**The statement.** A two-dimensional ferromagnet has one magnon branch $\varepsilon_k=\Delta+Dk^2$ with gap $\Delta>0$ and stiffness $D>0$. At temperature $T$ its magnon number per area is

$$n=-\frac{k_BT}{4\pi D}\,\ln\!\left(1-e^{-\Delta/k_BT}\right).$$

Premises: the magnons are independent bosons with zero chemical potential, the ground state is fully polarised, $\Delta$ and $D$ do not depend on temperature, the area is infinite, and $k$ runs to infinity. The comments below use $x=\Delta/k_BT$.

**Comment 1: where the $4\pi$ comes from.** Wavevectors have density $1/(2\pi)^2$ per area. Modes with energy below $\Delta+\eta$ fill a disk of radius $k=\sqrt{\eta/D}$, so their number per area is

$$\frac{\pi k^2}{(2\pi)^2}=\frac{\eta}{4\pi D}.$$

Each energy interval $d\varepsilon$ above the gap therefore holds $d\varepsilon/(4\pi D)$ modes per area. In $d$ dimensions the count grows as $\eta^{d/2}$, which is linear in $\eta$ for $d=2$ alone. Hence

$$n=\frac{1}{4\pi D}\int_\Delta^\infty\frac{d\varepsilon}{e^{\varepsilon/k_BT}-1}.$$

**Comment 2: one mode contains the whole logarithm.** Take a single bosonic mode of energy $\varepsilon$, with levels $0,\varepsilon,2\varepsilon,\dots$ Its partition function is a geometric series,

$$Z(\varepsilon)=\sum_{j=0}^{\infty}e^{-j\varepsilon/k_BT}=\frac{1}{1-e^{-\varepsilon/k_BT}},$$

and its free energy is $F(\varepsilon)=-k_BT\ln Z(\varepsilon)$. Differentiation gives the mean occupation:

$$\frac{dF}{d\varepsilon}=\frac{1}{e^{\varepsilon/k_BT}-1}.$$

Now raise the mode reversibly, at fixed $T$, from $\Delta$ to infinite energy. Since $F(\infty)=0$, the work done on it is

$$\int_\Delta^\infty\frac{d\varepsilon}{e^{\varepsilon/k_BT}-1}=F(\infty)-F(\Delta)=k_BT\ln Z(\Delta).$$

This is the integral of Comment 1. The band holds, side by side and with equal weight, all the energies through which the single mode is moved. Therefore

$$n\,A_T=\ln Z(\Delta),\qquad A_T=\frac{4\pi D}{k_BT}.$$

The number of magnons in the thermal area $A_T$ equals the logarithm of the one-mode partition function. The equality holds at every $\Delta>0$ and $T>0$ under the stated premises.

**Comment 3: numbers for a model monolayer.** Let the zero-field gap be $\Delta_0$, and let a perpendicular field $B$ point along the ground-state moments. The spins couple to $B$ through a uniform Zeeman term, and dipolar coupling is left out. One magnon lowers the total spin projection by 1 (in units of $\hbar$), so it costs the extra energy $g\mu_BB$:

$$\Delta=\Delta_0+g\mu_BB.$$

The model has the assumed values $D=$ 1 meV nm², $\Delta_0=$ 0.01 meV, $g=$ 2, spin $S=$ 1.5 and $\sigma=$ 5 spins per nm². At $T=$ 10 K the thermal area is 14.6 nm². The fractional loss of magnetisation is $n/(S\sigma)$, because each magnon removes one unit from the saturated spin density $S\sigma$.

| Quantity | $B=0$ | $B=$ 0.1 T |
|---|---|---|
| Gap $\Delta$ (meV) | 0.01 | 0.0216 |
| One-mode $Z(\Delta)$ | 86.7 | 40.4 |
| One-mode $\ln Z(\Delta)$ | 4.46 | 3.70 |
| Magnons per nm² | 0.306 | 0.254 |
| Loss $n/(S\sigma)$ (%) | 4.08 | 3.38 |

For comparison, direct integration of the Bose occupation over wavevector at $B=$ 0.1 T gives 0.254 magnons per nm². The one-mode route and the band integral agree.

**Comment 4: what "diverges logarithmically" means.** As $x\to0$, $(1-e^{-x})/x\to1$, so

$$n\,A_T-\ln\frac{k_BT}{\Delta}\to0.$$

In the field, $\ln(k_BT/\Delta)$ is 3.687, against the full $\ln Z=$ 3.700.

The magnon number per thermal area, $nA_T$, is plotted against $x=\Delta/k_BT$ on a logarithmic axis, together with its small-gap form $\ln(k_BT/\Delta)$; the vertical line marks the model monolayer at 10 K and 0.1 T. Towards small $x$ the two curves merge into one straight line, the logarithmic divergence. They part as the gap approaches $k_BT$: the bare logarithm crosses zero at $x=1$ and turns negative, while the full result stays positive.

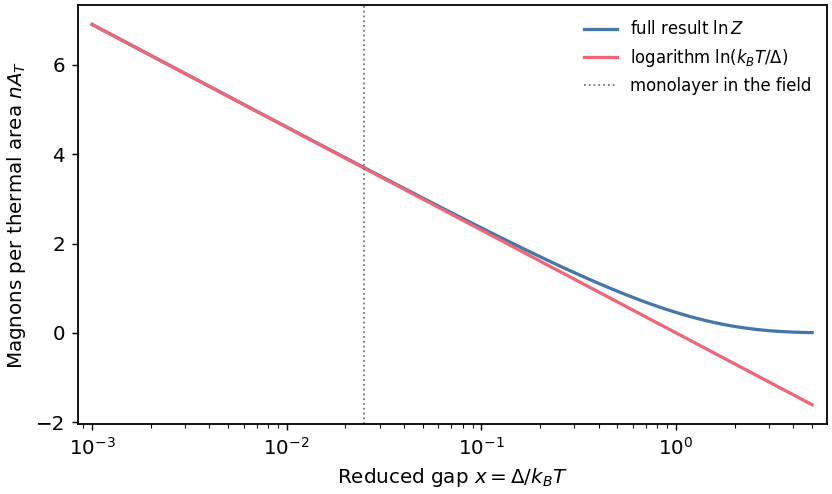

The classical occupation $k_BT/\varepsilon$ gives the same logarithm if its integral is stopped at an energy $\Lambda$:

$$\int_\Delta^\Lambda\frac{k_BT}{\varepsilon}\,d\varepsilon=k_BT\ln\frac{\Lambda}{\Delta}.$$

Without the stop this integral has no finite value. Matching it to the quantum result as $\Delta\to0$ requires $\Lambda=k_BT$. The Bose factor thus supplies the upper cutoff, and the gap supplies the lower one.

**Comment 5: sending the band edge to infinity.** If the same parabolic band stops at energy $W$, the work argument runs from $\Delta$ to $W$ and gives

$$n_W=\frac{k_BT}{4\pi D}\left[\ln\!\left(1-e^{-W/k_BT}\right)-\ln\!\left(1-e^{-\Delta/k_BT}\right)\right].$$

The first term is the correction. It does not contain $\Delta$, so it leaves the divergence untouched. For $W=$ 10 $k_BT$ and the gap in the field, the infinite band exceeds the finite one by a fraction 1.23 × 10⁻⁵ of $n$.

**Comment 6: area first, gap second.** On a finite periodic sheet of area $A$ the integral is a sum, and the uniform mode $k=0$ is one of its terms. From $\tanh y<y$ for $y>0$,

$$\frac{1}{e^x-1}=\frac12\left(\coth\frac x2-1\right)>\frac1x-\frac12.$$

All terms are positive, so the magnon number per area is larger than $(k_BT/\Delta-1/2)/A$. At fixed $A$ it grows at least as fast as $1/\Delta$ when the gap closes, which is faster than a logarithm. The logarithmic law belongs to the order $A\to\infty$ first, then $\Delta\to0$.

**Comment 7: how much gap a given loss demands.** Put $y=nA_T$. The result then reads

$$e^{-x}+e^{-y}=1,$$

which is symmetric in $x$ and $y$. The inverse therefore has the same form as the original:

$$\Delta=-k_BT\ln\!\left(1-e^{-4\pi Dn/k_BT}\right).$$

To hold the loss in the model monolayer at 2 %, the gap must be 0.103 meV. With $\Delta_0$ unchanged, this takes a field of 0.800 T.

**Comment 8: from the divergence to the need for anisotropy.** Two steps are hidden here.

First, the formula predicts zero magnetisation once $n=S\sigma$. By Comment 7 this happens at a gap that is still positive. The independent-magnon picture, which starts from a nearly saturated state, has then contradicted its own premise. The divergence signals an instability of that state and does not by itself prove that order is absent. The proof is the Mermin–Wagner theorem: in two dimensions, at $T>0$, isotropic exchange of finite range allows no spontaneous magnetisation.

Second, a field gap and an anisotropy gap play different parts. With $\Delta_0=0$ and $B>0$, $n$ is finite, but the field itself selects the direction of the magnetisation. Spontaneous order is what remains when $B\to0$ after $A\to\infty$. In that limit $n$ diverges if $\Delta_0=0$ and stays finite if easy-axis anisotropy keeps $\Delta_0>0$. For finite-range exchange, spontaneous magnetisation at $T>0$ thus requires anisotropy that breaks the full rotation symmetry; the field reduces the thermal loss but does not replace that anisotropy.